\section*{Reading a reservoir's temperature from a donor charge transition}

\subsection*{Problem}

A phosphorus donor in silicon exchanges single electrons with a nearby electron reservoir. A gate at voltage $V_g$ shifts the donor level, and a charge sensor reports the mean electron number $N$ on the donor, scaled so that $N$ runs from 0 (ionised donor) to 1 (neutral donor). The magnetic field is zero. The derivative $dN/dV_g$ has a single peak, which is recorded twice.

\begin{itemize}
\item \textbf{Trace 1, calibration.} The reservoir electrons are at the known temperature $T_1=0.200$ K. The peak has a full width at half maximum $W_1=0.61$ mV and a height $H_1=1.44$ mV$^{-1}$.
\item \textbf{Trace 2, neighbouring circuit switched on.} The reservoir electrons are at an unknown temperature $T_2$. The peak has a full width at half maximum $W_2=1.10$ mV and a height $H_2=0.80$ mV$^{-1}$.
\item \textbf{Displacement.} From trace 1 to trace 2 the peak moves towards lower gate voltage by $D=0.095$ mV.
\end{itemize}

These readings are made up for the exercise. The values of $W_1$, $W_2$ and $D$ have independent standard uncertainties of $s=0.01$ mV each, and $T_1$ is taken as free of uncertainty.

Find:
\begin{enumerate}
\item[(a)] whether the heights and widths agree with a thermally broadened line, and the lever arm $\alpha$ of the gate;
\item[(b)] the temperature $T_2$ and its standard uncertainty;
\item[(c)] the height of the donor level above the reservoir's chemical potential at each peak, and the displacement that a twofold spin degeneracy predicts;
\item[(d)] the degeneracy that follows from the measured displacement.
\end{enumerate}

\subsection*{Premises and conventions}

The elementary charge $e$ is positive, and energies are electron energies. The level energy $\varepsilon$ is the energy needed to add one electron to the ionised donor, without any entropy term. The chemical potential $\mu$ of the reservoir is the same in both traces. The gate acts linearly,
\begin{equation}
\varepsilon(V_g)=\mu-\alpha e\,(V_g-V_0),
\label{eq:lever}
\end{equation}
where $\alpha>0$ is dimensionless and $V_0$ is the gate voltage at which the level meets the chemical potential. Both $\alpha$ and $V_0$ are the same in the two traces.

The model has four further premises:
\begin{itemize}
\item The coupling is weak: tunnel broadening of the level is set to zero. The gate sweep is slow enough for the donor to stay in equilibrium with the reservoir.
\item The neutral donor has $g$ states of equal energy $\varepsilon$. For one orbital state and two spin directions at zero field, $g=2$.
\item Excited orbital states and the doubly occupied donor have zero weight.
\item The nuclear spin is uncoupled from the electron. It multiplies the weights of the empty and the filled donor by the same factor, which cancels in $N$.
\end{itemize}

\subsection*{Derivation of the line}

Let $T_e$ be the temperature of the reservoir electrons and define $x=(\varepsilon-\mu)/(k_BT_e)$. In the grand canonical ensemble the empty donor has weight 1, and each of the $g$ filled states has weight $e^{-x}$. The mean electron number is therefore
\begin{equation}
N=\frac{g\,e^{-x}}{1+g\,e^{-x}}
=\frac{1}{1+e^{\,x-\ln g}} .
\label{eq:N}
\end{equation}
This is a Fermi function whose argument is displaced by $\ln g$. For $g=2$ it gives $N=2/3$ at $x=0$: when the level meets the chemical potential, two of the three equally weighted states hold an electron.

Set $u=x-\ln g$. Equation (\ref{eq:lever}) gives $du/dV_g=-\alpha e/(k_BT_e)$, and $N=1/(1+e^u)$ gives $dN/du=-\frac14\,\mathrm{sech}^2(u/2)$. The product of the two derivatives is
\begin{equation}
\frac{dN}{dV_g}=\frac{\alpha e}{4k_BT_e}\,
\mathrm{sech}^2\!\left(\frac{u}{2}\right).
\label{eq:line}
\end{equation}

\paragraph{Centre.} The peak lies at $u=0$, where $N=1/2$. There the level energy $\varepsilon_c$ and the gate voltage $V_c$ are
\begin{equation}
\varepsilon_c=\mu+k_BT_e\ln g,\qquad
V_c=V_0-\frac{k_BT_e\ln g}{\alpha e}.
\label{eq:centre}
\end{equation}
The filled donor has $g$ times as many states as the empty one, so the two charge states have equal probability when the level is still above $\mu$. Raising $V_g$ lowers the level, so the peak comes at a lower gate voltage than $V_0$.

\paragraph{Width.} Half the maximum requires $\cosh^2(u/2)=2$. With $\mathrm{arcosh}\sqrt2=\ln(1+\sqrt2)$ the two solutions are $u=\pm2\ln(1+\sqrt2)$. Their separation is $4\ln(1+\sqrt2)=3.525$, and division by $|du/dV_g|$ gives the full width in gate voltage:
\begin{equation}
W=4\ln(1+\sqrt2)\,\frac{k_BT_e}{\alpha e}.
\label{eq:width}
\end{equation}
The degeneracy displaces the line but leaves its width unchanged.

\paragraph{Height times width.} The height from equation (\ref{eq:line}) is $H=\alpha e/(4k_BT_e)$. Multiplication by equation (\ref{eq:width}) removes the lever arm and the temperature:
\begin{equation}
HW=\ln(1+\sqrt2)=0.8814.
\label{eq:HW}
\end{equation}

\subsection*{Solution}

\paragraph{(a) Line shape and lever arm.} The two traces give
\begin{equation}
H_1W_1=(1.44\ \mathrm{mV^{-1}})(0.61\ \mathrm{mV})=0.878,
\end{equation}
\begin{equation}
H_2W_2=(0.80\ \mathrm{mV^{-1}})(1.10\ \mathrm{mV})=0.880.
\end{equation}
Both products differ from the value in equation (\ref{eq:HW}) by less than 1\,\%. A Lorentzian of unit area and full width $W$ has height $2/(\pi W)$, hence a product $2/\pi=0.637$. Both readings lie closer to the thermal value than to the Lorentzian one, so the thermal line is used for both traces.

The thermal voltage in trace 1 is $k_BT_1/e=0.0172$ mV. Equation (\ref{eq:width}), solved for the lever arm, gives
\begin{equation}
\alpha=\frac{4\ln(1+\sqrt2)\,k_BT_1}{eW_1}
=\frac{3.525\times 0.0172\ \mathrm{mV}}
{0.61\ \mathrm{mV}}
=0.0996.
\end{equation}
A change of 1 mV on the gate thus moves the donor level by $0.0996$ meV.

\paragraph{(b) Temperature in trace 2.} The lever arm is the same in both traces, so the ratio of equation (\ref{eq:width}) for the two widths is
\begin{equation}
T_2=T_1\,\frac{W_2}{W_1}
=(0.200\ \mathrm{K})\,
\frac{1.10\ \mathrm{mV}}{0.61\ \mathrm{mV}}
=0.361\ \mathrm{K}.
\label{eq:T2}
\end{equation}
To first order in the reading errors, the relative variances of the two independent widths add:
\begin{equation}
\delta T_2=T_2\sqrt{\left(\frac{s}{W_1}\right)^2+
\left(\frac{s}{W_2}\right)^2}
=0.007\ \mathrm{K}.
\end{equation}
The contribution of $W_1$ is the larger one, because the same $s$ is divided by the smaller width. With the neighbouring circuit on, the reservoir electrons are warmer by $T_2-T_1=0.161$ K.

\paragraph{(c) Level position and predicted displacement.} With $g=2$, equation (\ref{eq:centre}) places the level above the chemical potential by
\begin{equation}
\varepsilon_{c1}-\mu=k_BT_1\ln2=0.0119\ \mathrm{meV},
\end{equation}
\begin{equation}
\varepsilon_{c2}-\mu=k_BT_2\ln2=0.0215\ \mathrm{meV}
\end{equation}
at the peaks of trace 1 and trace 2. Division by $\alpha e$ turns these energies into gate voltages:
\begin{equation}
V_0-V_{c1}=0.120\ \mathrm{mV},\qquad
V_0-V_{c2}=0.216\ \mathrm{mV}.
\end{equation}
To align the level with $\mu$, the gate must therefore be set above the peak voltage by these amounts. The difference between them is the predicted displacement. Equations (\ref{eq:centre}) and (\ref{eq:width}) express it through the widths alone:
\begin{equation}
V_{c1}-V_{c2}=\frac{\ln2}{4\ln(1+\sqrt2)}\,(W_2-W_1)
=0.197\times 0.490\ \mathrm{mV}
=0.0963\ \mathrm{mV}.
\label{eq:disp}
\end{equation}
The positive sign means that the warmer peak lies at the lower gate voltage, as in the recorded traces. The measured $D=0.095$ mV differs from the prediction by less than its standard uncertainty $s$.

Gate voltage, measured from $V_0$, is varied in the figure, which shows the calculated $dN/dV_g$ at $T_1=0.200$ K and $T_2=0.361$ K, with $g=2$ and $\alpha=0.0996$ held fixed. Both peaks lie below $V_0$, and the warmer one is lower, broader and displaced further from $V_0$.

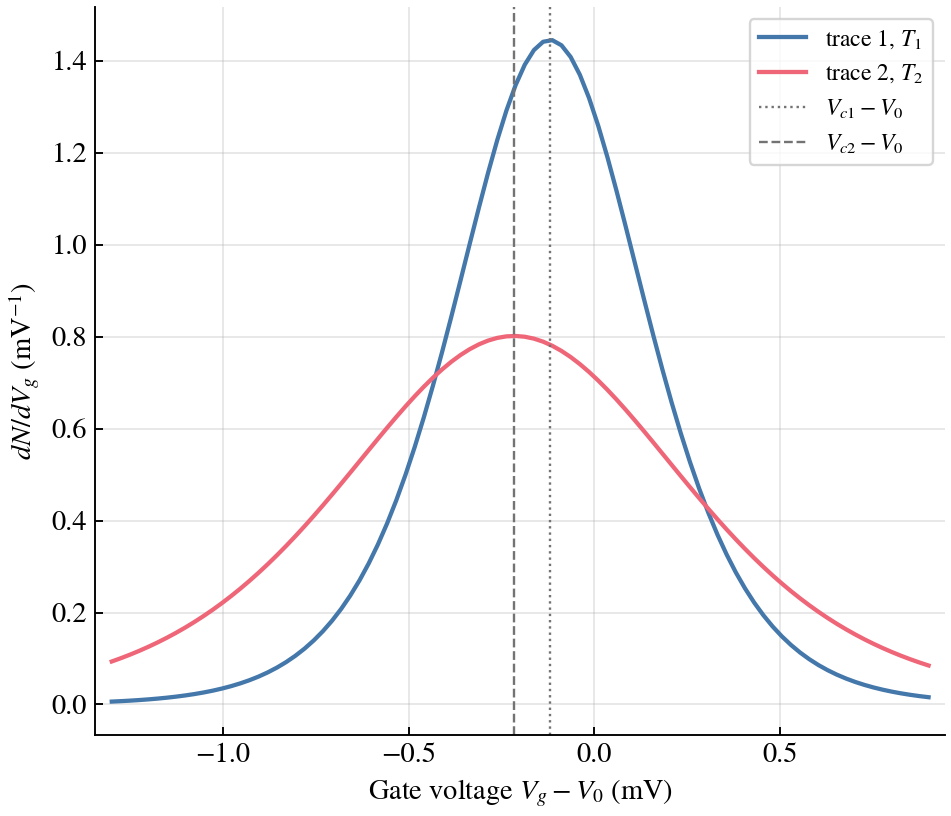

\paragraph{(d) Degeneracy from the displacement.} For general $g$, the factor $\ln2$ in equation (\ref{eq:disp}) becomes $\ln g$. Setting the displacement equal to $D$ and solving gives
\begin{equation}
\ln g=\frac{4\ln(1+\sqrt2)\,D}{W_2-W_1}
=\frac{3.525\times 0.095\ \mathrm{mV}}
{0.490\ \mathrm{mV}}
=0.684,
\end{equation}
and hence $g=1.98$. The derivative of $\ln g$ with respect to $D$ is $4\ln(1+\sqrt2)/(W_2-W_1)$. The derivatives with respect to $W_1$ and $W_2$ have the magnitude of this expression times $D/(W_2-W_1)$. First-order propagation of the three independent errors gives
\begin{equation}
\delta(\ln g)=\frac{4\ln(1+\sqrt2)\,s}{W_2-W_1}
\sqrt{1+\frac{2D^2}{(W_2-W_1)^2}}
=0.075.
\end{equation}
The value $\ln2=0.693$ lies within one standard uncertainty of the result. The value $\ln1=0$, which belongs to a single filled state, is more than five standard uncertainties away. Under the stated premises the readings therefore support the twofold spin degeneracy.

\subsection*{Results}

\begin{center}
\begin{tabular}{lll}
Quantity & Trace 1 & Trace 2\\
\hline
Electron temperature (K) & 0.200 & 0.361\\
Full width (mV) & 0.61 & 1.10\\
Level above $\mu$ at the peak (meV) & 0.0119 & 0.0215\\
Peak below $V_0$ (mV) & 0.120 & 0.216
\end{tabular}
\end{center}

The width gives the temperature once one known temperature has fixed the lever arm. The displacement gives the degeneracy, provided that $V_0$ stays fixed between the traces: a drift of $V_0$ adds directly to $D$ but leaves both widths, and thus $T_2$, unchanged.